DRIVEN KERR OSCILLATOR: STEADY STATE OF THE LIOUVILLIAN

1. Premises and conventions

One bosonic mode, [a, a†] = 1, number states |p⟩, p = 0, 1, 2, … Energies are divided by ħ, so every parameter is an angular frequency or a rate. In the frame rotating with the drive

H = −Δ a†a + (U/2) a†a†aa + F(a + a†).

Δ is drive frequency minus mode frequency, U ≠ 0 the Kerr shift per photon pair, F ≠ 0 the drive amplitude, taken real. Photons are lost at rate γ > 0 into a zero-temperature Markovian bath:

dρ/dt = 𝓛ρ = −i[H, ρ] + γ(aρa† − ½a†aρ − ½ρa†a).

The equation is taken to generate a trace-preserving quantum dynamical semigroup. Abbreviations:

f = F/U, c = −2(Δ + iγ/2)/U, (c)ₙ = c(c+1)…(c+n−1), (c)₀ = 1.

A star denotes complex conjugation. Also

₀F₂(a, b; z) = Σₖ zᵏ/[k! (a)ₖ (b)ₖ], k = 0, 1, 2, …

Claim:

⟨a†ᵐaⁿ⟩ = (−2f)ᵐ⁺ⁿ ₀F₂(c+n, c*+m; 8f²) / [(c)ₙ (c*)ₘ ₀F₂(c, c*; 8f²)].

2. Factorising the stationary equation

Collect the terms that multiply ρ from one side:

K = H − iγa†a/2 = (U/2)[c a†a + a†a†aa + 2f(a + a†)],
𝓛ρ = −i(Kρ − ρK†) + γ aρa†.

The form of K uses Uc/2 = −Δ − iγ/2.

Try ρ = MM†/N, with N = Tr MM†, and demand

(i) aM = Ma†,
(ii) KM = MK.

These suffice. By (i), aMM†a† = (Ma†)(Ma†)† = M a†a M†. By (ii), KMM† = MKM† and MM†K† = M(KM)† = M(MK)† = MK†M†. Hence

N 𝓛ρ = M[−i(K − K†) + γa†a]M†.

Since K − K† = −iγa†a, the bracket is −γa†a + γa†a = 0. So 𝓛ρ = 0, and ρ is positive by construction. It remains to find M.

3. Solving for M

Condition (i) between ⟨p| and |s⟩ reads

√(p+1) Mₚ₊₁,ₛ = √(s+1) Mₚ,ₛ₊₁.

Thus √(p! s!) Mₚₛ keeps its value when one quantum moves from one index to the other. It depends on p+s alone:

Mₚₛ = u(p+s)/√(p! s!).

Condition (ii), with J = p+s. Acting from the left,

√(p! s!) (KM)ₚₛ = (U/2){[cp + p(p−1)] u(J) + 2f u(J+1) + 2fp u(J−1)}.

Here a raises the argument of u by one; a† lowers it and gives the factor p. K is a symmetric matrix in the number basis, and so is M. Therefore MK is the transpose of KM, and its elements follow by exchanging p and s. Because p(p−1) − s(s−1) = (p−s)(p+s−1), the difference is

√(p! s!) (KM − MK)ₚₛ = (U/2)(p−s)[(c+J−1) u(J) + 2f u(J−1)].

For every J ≥ 1 there are pairs with p ≠ s, so (ii) is equivalent to

(c+J−1) u(J) = −2f u(J−1), J ≥ 1.

With u(0) = 1,

u(J) = (−2f)ᴶ/(c)_J.

No denominator vanishes, since Im c = −γ/U ≠ 0.

Convergence. From |c+j| ≥ γ/|U| it follows that |u(J)| ≤ (2|F|/γ)ᴶ. The factors 1/√(p! s!) then make all the matrix products above, and the traces below, absolutely convergent. Reordering them is allowed.

4. Moments

Repeated use of a on M gives (aⁿM)ₚₛ = u(p+s+n)/√(p! s!). Hence

⟨a†ᵐaⁿ⟩ = Tr(aⁿρa†ᵐ) = (1/N) Σₚₛ u(p+s+n) u*(p+s+m)/(p! s!).

Group the terms by J = p+s. The binomial theorem gives Σ 1/(p! s!) = 2ᴶ/J! at fixed J, so

⟨a†ᵐaⁿ⟩ = (1/N) Σ_J (2ᴶ/J!) u(J+n) u*(J+m).

Insert u and use (c)ₙ₊J = (c)ₙ (c+n)_J. The J-dependent part is

2ᴶ(2f)²ᴶ/[J! (c+n)_J (c*+m)_J] = (8f²)ᴶ/[J! (c+n)_J (c*+m)_J].

The prefactor is (−2f)ᵐ⁺ⁿ/[(c)ₙ(c*)ₘ]. Setting m = n = 0 gives N = ₀F₂(c, c*; 8f²). This proves the claim.

A useful rewriting. Define positive weights

w(J) = 2ᴶ|u(J)|²/J!, N = Σ_J w(J).

Since (2ᴶ/J!)|u(J+1)|² = ½(J+1) w(J+1),

⟨a†a⟩ = ½⟨J⟩, and likewise ⟨a†a†aa⟩ = ¼⟨J(J−1)⟩,

where averages over J use the probabilities w(J)/N.

5. Uniqueness

Frigerio's theorem: if a quantum dynamical semigroup has a faithful stationary density operator (one with trivial kernel), and only multiples of the identity commute with H, a and a†, then the stationary density operator is unique. The semigroup is assumed regular enough for the theorem to apply to these unbounded operators. Its two conditions are checked here.

Commutant. Let a bounded X commute with a and a†. Then aX|0⟩ = Xa|0⟩ = 0, so X|0⟩ = x|0⟩. Applying a† repeatedly gives X|p⟩ = x|p⟩ for all p. Hence X is a multiple of the identity.

Faithfulness. Let ρφ = 0. Then M†φ = 0, so φ is orthogonal to every column of M. Divide column s by its p = 0 element, which is nonzero because F ≠ 0:

Σₚ φₚ* (−2f)ᵖ/[(c+s)ₚ √p!] = 0 for all s.

Suppose φₚ = 0 for all p < q (no assumption if q = 0). Multiply by (c+s)_q and let s → ∞. For s ≥ 2|Re c| every factor obeys |c+s+j| ≥ s/2. The terms with p > q are then bounded by |φₚ||2f|ᵖ(2/s)ᵖ⁻q/√p!, and their sum tends to zero. What remains is φ_q*(−2f)^q/√q! = 0, so φ_q = 0. By induction φ = 0.

The steady state is therefore unique, and each moment has one value for each set (Δ, U, F, γ).

6. Mean field: where two stable values appear

The master equation gives

d⟨a⟩/dt = −i[(−Δ − iγ/2)⟨a⟩ + U⟨a†aa⟩ + F].

Mean field replaces ⟨a†aa⟩ by |α|²α, with α = ⟨a⟩. Set x = U|α|². The stationary equation (x − Δ − iγ/2)α = −F, squared in modulus and multiplied by U, becomes

Q(x) = S, Q(x) = x[(x−Δ)² + γ²/4], S = UF².

Stability. Linearise in (δα, δα*). The 2×2 matrix has trace −γ and determinant

(2x−Δ)² + γ²/4 − x² = 3x² − 4Δx + Δ² + γ²/4 = Q′(x).

The trace is negative, so a solution is linearly stable for Q′ > 0 and unstable for Q′ < 0.

Turning points. Q′ = 0 at

x± = [2Δ ± √(Δ² − 3γ²/4)]/3.

They are real and distinct for |Δ| > √3γ/2. Both then have the sign of Δ, while x has the sign of U. Two stable solutions therefore require

ΔU > 0, |Δ| > √3γ/2, and S strictly between Q(x₊) and Q(x₋).

The third condition restricts the drive. Inside this window there are three roots: the outer two are stable, the middle one is unstable. The master equation has one steady state there.

7. How the jump emerges as U → 0

Take U > 0 and Δ > √3γ/2. Hold Δ, γ and S = UF² fixed. Put y = UJ/2. Then |c+J|² = (4/U²)[(y−Δ)² + γ²/4], and the ratio of successive weights is

w(J+1)/w(J) = 8f²/[(J+1)|c+J|²] = S/{(y + U/2)[(y−Δ)² + γ²/4]}.

As U → 0 at fixed y > 0 this tends to S/Q(y). One step in J is a step U/2 in y, so the sum of logarithms becomes an integral (its singularity at t = 0 is integrable):

(U/2) ln w(J) → Φ(y) = ∫₀ʸ ln[S/Q(t)] dt.

At large y the ratio falls below ½, so the tail is bounded by a geometric series. By Laplace's method the weight concentrates at the global maximum y* of Φ, if that maximum is unique. Since ⟨a†a⟩ = ½⟨J⟩,

U⟨a†a⟩ → y*.

Now Φ′(y) = ln[S/Q(y)] vanishes at the mean-field roots. In the window y₁ < y₂ < y₃, the outer roots are maxima and the middle root is a minimum. The larger of the two maxima is selected by the sign of

D(S) = Φ(y₃) − Φ(y₁) = ∫ ln[S/Q(t)] dt, from y₁ to y₃.

• The endpoint terms vanish on differentiation, so dD/d ln S = y₃ − y₁ > 0.
• At the lower edge of the window, y₂ and y₃ merge. The integrand is then nonpositive, so D < 0.
• At the upper edge, y₁ and y₂ merge. The integrand is then nonnegative, so D > 0.

Hence D has one zero S_c inside the window. For S < S_c the limit of U⟨a†a⟩ is y₁; for S > S_c it is y₃.

The transition is first order in the following sense. (U/2) ln N → max Φ, which is continuous in S. Its derivative with respect to ln S is y*, which jumps by y₃ − y₁ at S_c. At any U > 0 the series for ⟨a†a⟩ is a ratio of convergent power series in F² with denominator N ≥ 1, so it is continuous in F.

8. Illustration: Josephson-junction resonator with U near γ

Model resonator, all parameters assumed: U = 6 × 10⁶ s⁻¹, γ = 5 × 10⁶ s⁻¹, Δ = 1.8 × 10⁷ s⁻¹, F = 9 × 10⁶ s⁻¹. Thus U/γ = 1.20, f = 1.50 and c = −6.00 − 0.833i.

Mean field. Δ/γ = 3.60 exceeds √3/2 = 0.866. The window of drives is 4.32 × 10⁶ s⁻¹ < F < 1.23 × 10⁷ s⁻¹, and the chosen F lies inside. The three roots of Q(x) = S give

• |α|² = 0.302 (stable)
• |α|² = 2.03 (unstable)
• |α|² = 3.66 (stable)

Full solution. Start from w(0) = 1 and apply the weight ratio of section 7. Summing J from 0 to 40 gives

• N = 2.25
• ⟨a†a⟩ = ½⟨J⟩ = 1.09
• ⟨a†a†aa⟩/⟨a†a⟩² = ⟨J(J−1)⟩/⟨J⟩² = 2.49

Extending the sums to J = 60 changes ⟨a†a⟩ by less than one part in 10⁹.

Check by photon balance. The equation for d⟨a†a⟩/dt gives, in the steady state, γ⟨a†a⟩ = −2F Im⟨a⟩. The moment formula with m = 0, n = 1 yields Im⟨a⟩ = −0.304. Both sides then equal 5.47 × 10⁶ s⁻¹.

The single mean photon number lies between the two stable mean-field values. The ratio ⟨a†a†aa⟩/⟨a†a⟩² is above 1, so the variance of the photon number, ⟨a†a⟩ + ⟨a†a†aa⟩ − ⟨a†a⟩², exceeds its mean.

The plot below shows ⟨a†a⟩ from the full solution and the mean-field values |α|² against the drive amplitude F, with U = 6 × 10⁶ s⁻¹, γ = 5 × 10⁶ s⁻¹ and Δ = 1.8 × 10⁷ s⁻¹ held fixed. The mean-field values fold back into three branches inside the window, while the full solution rises through it as a single continuous curve.

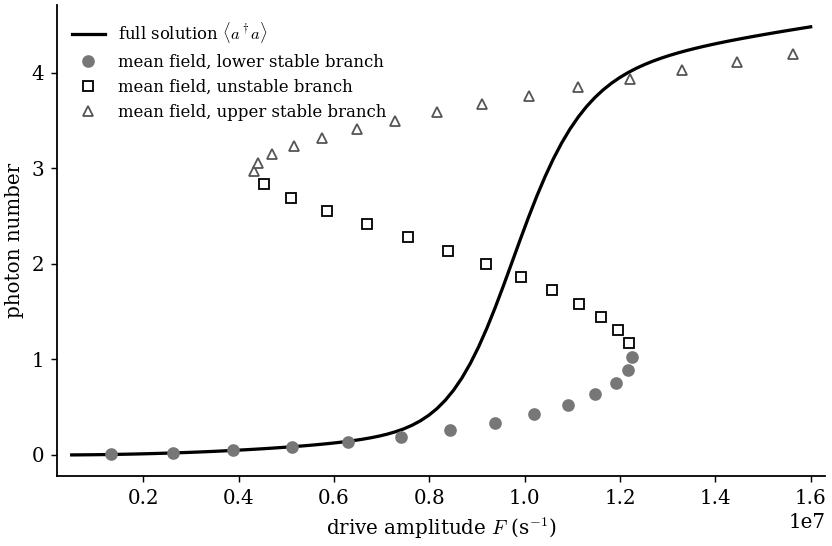

